Rotational line strengths of two-photon and n-photon bands

1. The amplitude and the result to be derived

A linear molecule absorbs n photons from one beam and passes from rotational level J of a lower vibronic state to level J′ of an upper one. The photons are identical: they have the same angular frequency ω and the same polarization vector e, normalized by e*·e = 1. A dot product implies no complex conjugation. The laboratory axes are X, Y, Z. The molecular axes are x, y, z, with z along the unit vector r of the internuclear axis. Linear light has e along Z, so that e·e = 1. Circular light has e = (1, i, 0)/√2, so that e·e = 0.

We adopt four premises.

(a) The light couples through the electric dipole operator d, and the transition is treated in order n of perturbation theory with the golden rule.

(b) All states are singlets. Each is the product of a rotor function and a vibronic function that is independent of J and has angular momentum Λ about the axis. Nuclear spins are spectators.

(c) No intermediate state is resonant. Rotational energies are left out of the intermediate energy denominators, and ω is given one value in them for the whole band.

(d) The sublevels M of the lower level are populated equally and incoherently, and the upper sublevels M′ are not resolved.

By (a), the amplitude is a chain of n factors e·d separated by n − 1 sums over intermediate states. By (b) and (c), the denominators do not depend on the intermediate rotational quantum numbers. Each sum over rotor functions then collapses by completeness, and all n dipole operators act at the same molecular orientation. What remains is the matrix element, between the initial and final rotor functions, of

F = Σ e_i e_j … e_l T_ij…l,   (1)

where the sum runs over the n Cartesian indices and

T_ij…l = ⟨up| d_i G_(n−1) d_j … G_1 d_l |low⟩,
G_m = Σ_v |v⟩⟨v| / (E_low + mħω − E_v).

Here v labels the intermediate vibronic states, of energy E_v. The tensor T is constant in the molecular frame. The product of the components of e is unchanged by any permutation of the indices, so T may be replaced in (1) by its average over these permutations. From now on T denotes that symmetric average. For example, T_xxz is the mean of the xxz, xzx and zxx elements.

The line strength is defined as

L(J,J′) = Σ_M Σ_M′ |⟨J′M′|F|JM⟩|².   (2)

With N_J molecules in the lower level, (a) and (d) make the rate integrated over the line proportional to N_J L/(2J+1) and to the nth power of the intensity.

We shall show in two ways that for a Σ⁺–Σ⁺ band

L(J,J′) = Σ_k w_k f_k(J,J′),   k = n, n−2, …, 1 or 0,
f_k(J,J′) = (2J+1)(2J′+1) (J′ k J; 0 0 0)².   (3)

The bracket (j₁ j₂ j₃; m₁ m₂ m₃) is a Wigner 3j symbol. The weights w_k depend on T and e but not on J or J′.

Between Σ⁺ states, T is unchanged by rotations about z and by reflections in planes containing z. For n = 2 this leaves the components T_zz and T_xx = T_yy. For n = 3 it leaves T_zzz and T_xxz = T_yyz, with their permutations. We use the combinations

a = (T_zz + 2T_xx)/3,   g = T_zz − T_xx   (n = 2),
b = T_zzz + 2T_xxz,   h = T_zzz − 3T_xxz   (n = 3).   (4)

2. First derivation: irreducible tensors

The ranks. A symmetric tensor with n indices has (n+1)(n+2)/2 independent components. Contracting one pair of indices maps these tensors onto the symmetric tensors with n − 2 indices, which have n(n−1)/2 components. The difference, 2n + 1, counts the traceless tensors, which form the irreducible representation of rank n of the rotation group. Repeating the argument on the trace gives the ranks k = n, n−2, …, each once.

Choose an orthonormal spherical basis within each rank. The change from Cartesian to spherical components is unitary, and (1) becomes

F = Σ_k Σ_p ε_kp T_kp(lab).

Up to phases and the sign of p, the coefficients ε_kp are the spherical components of the n-fold product e⊗…⊗e. Hence ρ_k = Σ_p |ε_kp|² is the squared norm of the rank-k part of that product, the squared norm of a tensor being the sum of the squared moduli of its components. Since e is normalized, Σ_k ρ_k = 1.

The rotor matrix element. Let Ω be the Euler angles of the molecular frame and D^k_pq(Ω) the Wigner rotation matrices. In the Condon–Shortley phase convention, the laboratory components are related to the molecular components T_kq by

T_kp(lab) = Σ_q D^k_pq(Ω)* T_kq,

and the normalized rotor functions are [(2J+1)/8π²]^(1/2) D^J_MΛ(Ω)*. We keep Λ and Λ′ general for the moment. The component T_kq changes the angular momentum about z by q, so the surviving term has q = Λ′ − Λ. The integral of three rotation matrices gives

⟨J′Λ′M′| D^k_pq* |JΛM⟩ = (−1)^(M′−Λ′) [(2J+1)(2J′+1)]^(1/2) (J′ k J; −M′ p M) (J′ k J; −Λ′ q Λ).   (5)

The sum over sublevels. Squaring the amplitude produces a double sum over (k, p) and (k′, p′). The phase in (5) is common to all terms and drops out. The remaining dependence on M and M′ lies in the first 3j symbol, whose orthogonality relation is

Σ_M Σ_M′ (J′ k J; −M′ p M)(J′ k′ J; −M′ p′ M) = δ_kk′ δ_pp′/(2k+1)

when J′, k and J satisfy the triangle condition. All cross terms vanish, and the sum over p gives ρ_k. Thus

L = (2J+1)(2J′+1) Σ_k w_k (J′ k J; −Λ′ q Λ)²,
w_k = ρ_k τ_k/(2k+1),   τ_k = |T_kq|².   (6)

For Λ = Λ′ = 0 this is (3), and τ_k is the squared norm of the rank-k part of T.

The rotational factors. The symbol (J′ k J; 0 0 0) vanishes when J + J′ + k is odd. When J + J′ + k = 2s is even and the triangle condition holds, its square is

[(2s−2J)! (2s−2J′)! (2s−2k)!/(2s+1)!] × {s!/[(s−J)! (s−J′)! (s−k)!]}².

Since k has the parity of n, the allowed changes are ΔJ = J′ − J = −n, −n+2, …, n. The branches with ΔJ = −3, −2, …, +3 are called N, O, P, Q, R, S, T, and a line is labelled by its lower J. Cancelling the factorials gives

f₀(J,J) = 2J+1,
f₁(J,J+1) = J+1,
f₂(J,J) = J(J+1)(2J+1)/[(2J−1)(2J+3)],
f₂(J,J+2) = 3(J+1)(J+2)/[2(2J+3)],
f₃(J,J+1) = 3J(J+1)(J+2)/[2(2J−1)(2J+5)],
f₃(J,J+3) = 5(J+1)(J+2)(J+3)/[2(2J+3)(2J+5)].   (7)

The factors for negative ΔJ follow from the symmetry f_k(J,J′) = f_k(J′,J).

The weights for two photons. The rank-0 part of a symmetric tensor W_ij is (tr W)δ_ij/3, with squared norm |tr W|²/3. The rank-2 part is orthogonal to it and carries the rest of the squared norm. The trace of e⊗e is e·e, so with η = |e·e|² we have ρ₀ = η/3 and ρ₂ = 1 − η/3. For the molecule,

τ₀ = 3|a|²,   τ₂ = |T_zz|² + 2|T_xx|² − 3|a|² = (2/3)|g|².

Equation (6) then gives

w₀ = η|a|²,   w₂ = (2/15)(1 − η/3)|g|².   (8)

In linear light η = 1, so w₀ = |a|² and w₂ = (4/45)|g|². With (7), the line strengths are

O branch: L = (2/15)|g|² J(J−1)/(2J−1),
Q branch: L = (2J+1){|a|² + (4/45)|g|² J(J+1)/[(2J−1)(2J+3)]},
S branch: L = (2/15)|g|² (J+1)(J+2)/(2J+3).   (9)

In circular light η = 0. The term in a disappears, and every term in g is multiplied by 3/2.

The weights for three photons. A symmetric tensor W_ijl has the trace vector V_l = Σ_i W_iil. Its rank-1 part is

(δ_ij V_l + δ_il V_j + δ_jl V_i)/5,

because this expression has the same trace vector V. In its squared norm the three squares contribute 3|V|² each and the six cross terms |V|² each, so the total is (15/25)|V|² = (3/5)|V|².

For e⊗e⊗e the trace vector is (e·e)e, whence ρ₁ = 3η/5 and ρ₃ = 1 − 3η/5. For T it lies along z and has the component b, whence

τ₁ = (3/5)|b|²,   τ₃ = |T_zzz|² + 6|T_xxz|² − (3/5)|b|² = (2/5)|h|².

The weights are therefore

w₁ = (3/25)η|b|²,   w₃ = (2/35)(1 − 3η/5)|h|².   (10)

Circular light for any n. The product e⊗…⊗e now couples n unit angular momenta, each with projection 1, to total projection n. It is of pure rank n, so ρ_n = 1 and all lower ranks vanish.

In linear light each factor has projection 0. Coupling one more factor to rank m so as to reach rank m + 1 retains the fraction (m+1)/(2m+1) of the squared norm, which is the square of the Clebsch–Gordan coefficient ⟨m 0, 1 0|m+1 0⟩. The product over m = 1, …, n−1 is ρ_n = n!/(2n−1)!!, where (2n−1)!! = 1·3·…·(2n−1). Hence

w_n(circular)/w_n(linear) = (2n−1)!!/n!,   (11)

which is 3/2 for two photons and 5/2 for three.

3. Second derivation: an angular correlation function

This route starts again from (1) and (2). It carries out the sums over M and M′ first and reduces the line strength to an integral over one variable.

Removing the sublevels. For Σ states the rotor functions are the spherical harmonics Y_JM(r), and F is a function of the direction r. Write the squared matrix element in (2) as a double integral over two directions r and r′, and put t = r·r′. The addition theorem,

Σ_M Y_JM(r)* Y_JM(r′) = (2J+1) P_J(t)/4π,

in which P_J is a Legendre polynomial, performs both sums:

L = [(2J+1)(2J′+1)/(4π)²] ∫∫ F(r)* F(r′) P_J(t) P_J′(t) dr dr′.

Here dr and dr′ are elements of solid angle. At fixed r, the direction r′ is specified by t and an azimuth ψ about r, so that dr′ = dt dψ. Define the correlation function C(t) by averaging F(r′) over ψ, multiplying by F(r)*, and averaging over all r. The two averages take up the factors 2π and 4π, which leaves

L = ½(2J+1)(2J′+1) ∫ C(t) P_J(t) P_J′(t) dt,   (12)

with t running from −1 to 1. The molecular tensor and the polarization enter through C(t) alone.

The form of F. By axial symmetry, F depends on the molecular components of e through e_z = e·r and e_x² + e_y² = e·e − (e·r)². It is homogeneous of degree n in e, so

F = Σ_j A_j (e·e)^j (e·r)^(n−2j),   0 ≤ j ≤ n/2,   (13)

with constant coefficients A_j. Writing out (1) gives

n = 2: F = T_xx(e_x² + e_y²) + T_zz e_z² = g(e·r)² + T_xx(e·e),
n = 3: F = 3T_xxz(e_x² + e_y²)e_z + T_zzz e_z³ = h(e·r)³ + 3T_xxz(e·e)(e·r).

The leading coefficient A₀ is thus g for two photons and h for three.

Linear light. Here e·r = cos θ, where θ is the angle between the molecular axis and Z. By (13), F is a polynomial in cos θ of degree n and parity (−1)ⁿ. Its Legendre expansion is therefore

F = Σ_k c_k P_k(cos θ),   k = n, n−2, ….

By the addition theorem, the average of P_k(cos θ′) over ψ is P_k(t)P_k(cos θ). The average of P_k(cos θ)P_k′(cos θ) over r is δ_kk′/(2k+1). Hence

C(t) = Σ_k w_k P_k(t),   w_k = |c_k|²/(2k+1).   (14)

Using cos²θ = (1 + 2P₂)/3 and cos³θ = (3P₁ + 2P₃)/5, we find

n = 2: F = a + (2/3)g P₂,   w₀ = |a|²,   w₂ = (4/45)|g|²,
n = 3: F = (3/5)b P₁ + (2/5)h P₃,   w₁ = (3/25)|b|²,   w₃ = (4/175)|h|².

These are the weights (8) and (10) at η = 1. For general n the leading coefficient of P_n is (2n−1)!!/n!, so c_n = A₀ n!/(2n−1)!! and

w_n(linear) = |A₀|² [n!/(2n−1)!!]²/(2n+1).   (15)

Circular light. Since e·e = 0, equation (13) reduces to F = A₀(e·r)ⁿ. Complete r to an orthonormal triad with vectors u₁ and u₂. Then

e·r′ = t(e·r) + (1 − t²)^(1/2) [(e·u₁) cos ψ + (e·u₂) sin ψ].

Odd powers of the square bracket average to zero over ψ. Its power 2m averages to [(e·u₁)² + (e·u₂)²]^m times the mean of cos^(2m)ψ. This is a polynomial identity in e·u₁ and e·u₂, so it holds for complex values as well as real ones.

The condition e·e = 0 gives (e·u₁)² + (e·u₂)² = −(e·r)². Inside the average, the square bracket may therefore be replaced by i(e·r) cos ψ. The mean of (e·r′)ⁿ becomes

(e·r)ⁿ (1/2π) ∫ [t + i(1 − t²)^(1/2) cos ψ]ⁿ dψ = (e·r)ⁿ P_n(t),

where ψ runs from 0 to 2π and the last step is Laplace's integral for P_n. Finally |e·r|² = ½ sin²θ, and the mean of its nth power over the sphere is n!/(2n+1)!!. Thus

C(t) = w_n P_n(t),   w_n(circular) = |A₀|² n!/(2n+1)!!.   (16)

The lower ranks are absent, and dividing (16) by (15) gives the ratio (11).

The rotational factors. Inserting (14) or (16) into (12) gives L = Σ_k w_k f_k with

f_k(J,J′) = ½(2J+1)(2J′+1) ∫ P_k P_J P_J′ dt.   (17)

By orthogonality, f_k is 2J + 1 times the coefficient of P_J′ in the Legendre expansion of the product P_k P_J. These coefficients follow from the recurrence

tP_J = α_J P_(J+1) + β_J P_(J−1),   α_J = (J+1)/(2J+1),   β_J = J/(2J+1).

Each multiplication by t is a step up or down in J. A step up from J followed by a step back contributes

γ_J = α_J β_(J+1) = (J+1)²/[(2J+1)(2J+3)].

A step down followed by a step back contributes γ_(J−1), which is zero for J = 0.

For k = 0 and k = 1 we read off f₀(J,J) = 2J + 1 and f₁(J,J+1) = (2J+1)α_J = J + 1. For P₂ = (3t² − 1)/2, one path of two steps leads to J + 2 and two paths return to J:

f₂(J,J+2) = (3/2)(2J+1) α_J α_(J+1),
f₂(J,J) = ½(2J+1)[3(γ_J + γ_(J−1)) − 1].

For P₃ = (5t³ − 3t)/2, one path of three steps leads to J + 3. Three paths lead to J + 1, namely up-up-down, up-down-up and down-up-up, and the term in t adds a single step:

f₃(J,J+3) = (5/2)(2J+1) α_J α_(J+1) α_(J+2),
f₃(J,J+1) = ½(J+1)[5(γ_(J+1) + γ_J + γ_(J−1)) − 3].

Brought to common denominators, these are the expressions (7), and (9) follows again. For arbitrary k, Gaunt's formula ∫ P_k P_J P_J′ dt = 2(J′ k J; 0 0 0)² puts (17) in the form (3).

A sum rule. Set t = 1 in the Legendre expansion of P_k P_J. Every Legendre polynomial equals 1 there, so the coefficients add up to 1, and

Σ_J′ f_k(J,J′) = 2J+1,   Σ_J′ L(J,J′) = (2J+1) Σ_k w_k.   (18)

The rate per molecule, summed over the branches, is therefore independent of J.

4. A three-photon Σu⁺–Σg⁺ band

In a homonuclear molecule such as H₂ or N₂, the operator d is odd under inversion of the electrons through the centre. A chain of three dipole factors therefore connects a g state with a u state. Equations (7) and (10) give four branches, whose strengths in linear light are

N branch: L = (2/35)|h|² J(J−1)(J−2)/[(2J−3)(2J−1)],
P branch: L = J{(3/25)|b|² + (6/175)|h|² (J−1)(J+1)/[(2J−3)(2J+3)]},
R branch: L = (J+1){(3/25)|b|² + (6/175)|h|² J(J+2)/[(2J−1)(2J+5)]},
T branch: L = (2/35)|h|² (J+1)(J+2)(J+3)/[(2J+3)(2J+5)].   (19)

Circular light removes the terms in b and multiplies those in h by 5/2. At equal intensity, every N and T line is thus 5/2 times as strong as in linear light. For a P or R line the circular-to-linear ratio is

(5/2) w₃f₃/(w₁f₁ + w₃f₃),

where w₁ and w₃ denote, here and below, the weights for linear light. The lines R(0) and P(1) have J + J′ = 1, which violates the triangle condition for rank 3, so they vanish in circular light.

The lines R(0) and T(0) start from the same level and are of pure rank 1 and pure rank 3. Their intensity ratio in linear light is w₁/w₃ = (21/4)|b/h|², which determines |b/h| without knowledge of the populations.

As an example, take a model molecule with the assumed ratio T_xxz/T_zzz = −0.2. In units of |T_zzz|², its weights are w₁ = 0.0432 and w₃ = 0.0585. The table gives its line strengths (19) in the same units, and the circular-to-linear ratio of the R line in the last column.

J | N | P | R | T | ratio for R
0 | – | – | 0.0432 | 0.0585 | 0
1 | – | 0.0432 | 0.1616 | 0.1003 | 1.164
2 | – | 0.1616 | 0.2076 | 0.1393 | 0.939
3 | 0.0585 | 0.2076 | 0.2686 | 0.1773 | 0.891
4 | 0.1003 | 0.2686 | 0.3317 | 0.2148 | 0.872
10 | 0.3261 | 0.6542 | 0.7191 | 0.4366 | 0.848

Let the lower state of the model be a rigid rotor with the assumed rotational constant B = 2 cm⁻¹, and let the nuclei have the assumed spin 1. They are then bosons, with six symmetric and three antisymmetric spin states. In a Σg⁺ state the symmetric spin states go with even J and the antisymmetric ones with odd J. In a Σu⁺ state the assignment is reversed, so the odd values of ΔJ preserve the spin state, as premise (b) requires.

At temperature Θ the population per sublevel is proportional to the spin weight, 6 or 3, times exp[−2πħcB J(J+1)/(k_BΘ)], where c is the speed of light and k_B is Boltzmann's constant. Multiplying by L and summing over J at Θ = 300 K gives each branch the following share of the model band, in percent.

Light | N | P | R | T
linear | 12.9 | 29.7 | 35.1 | 22.2
circular | 22.4 | 18.0 | 20.9 | 38.6

The circular shares do not depend on the tensor, because the single weight cancels. By (18), the circular-to-linear ratio of the whole band is (5/2)w₃/(w₁ + w₃) at any temperature, which is 1.44 for the model.

The circular-to-linear ratio is plotted for the whole band and for the lines R(1) and R(10) against real values of T_xxz/T_zzz, with the model value −0.2 marked. All three curves reach the value 5/2 of the N and T lines at T_xxz/T_zzz = −1/2, where b = 0 and the band is of pure rank 3. They fall to zero at T_xxz/T_zzz = 1/3, where h = 0 and the band vanishes in circular light.

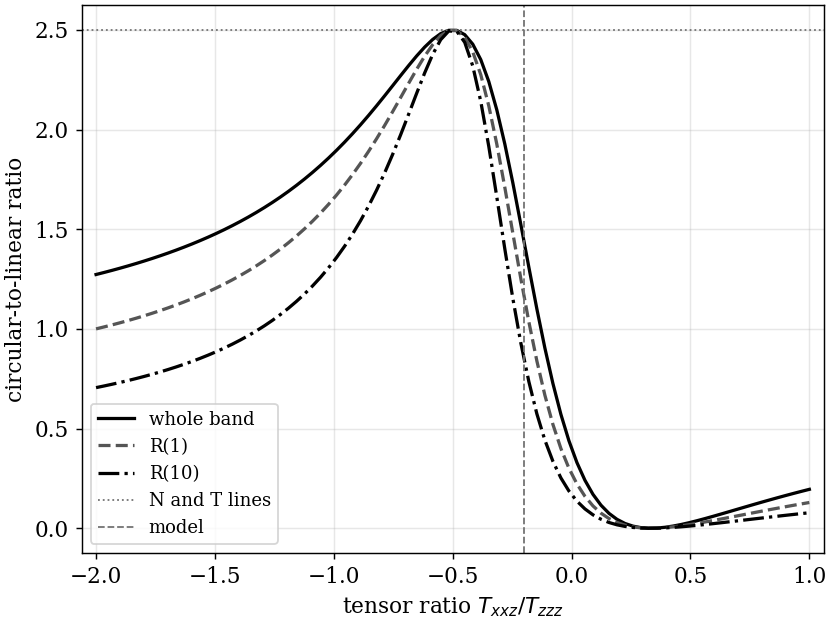

5. What each route assumes

Both routes start from (1) and (2), so both rest on premises (a) to (d) and on the photons being identical. Their agreement checks the angular algebra and is no test of these premises.

Premises (b) and (c) allow one tensor T to serve every line of the band. Keeping a rotational energy difference δ in a denominator Δ would multiply that term by Δ/(Δ + δ). Premise (c) sets this factor to 1, which is what permits the completeness sum over the intermediate rotor functions.

The identity of the photons fixes the list of ranks. In the first route it makes the tensor symmetric. In the second it makes F a homogeneous polynomial in a single vector e, so that the powers of e·r in (13) fall in steps of two.

Premise (d) removes the interference between ranks. It enters the first route through the orthogonality of the 3j symbols and the second through the addition theorem. The two-photon Q(1) line in linear light shows the cancellation. The amplitude is a + (4/15)g for M = 0 and a − (2/15)g for each of M = ±1. Each sublevel has a cross term between a and g, but with equal populations these terms cancel and leave 3|a|² + (8/75)|g|², in agreement with (9).

Beyond the common premises, the first route takes the rotor functions to be rotation matrices of definite Λ, and it uses the coupling algebra of angular momenta. It places no restriction on Λ, Λ′ or e. Equation (6) therefore holds between any two basis states of definite signed Λ, and the Σ⁺–Σ⁺ weights (8) and (10) hold for elliptical light through η.

The second route assumes Λ = Λ′ = 0 from the start, so that the rotor functions and F depend on the direction of the axis alone, and it evaluates C(t) for linear and circular light. Its tools are the addition theorem, Laplace's integral, and the orthogonality and recurrence of the Legendre polynomials. It reaches (9), (11) and (19) without irreducible tensors or coupling coefficients, and the 3j symbol enters at the end as the value of the integral (17).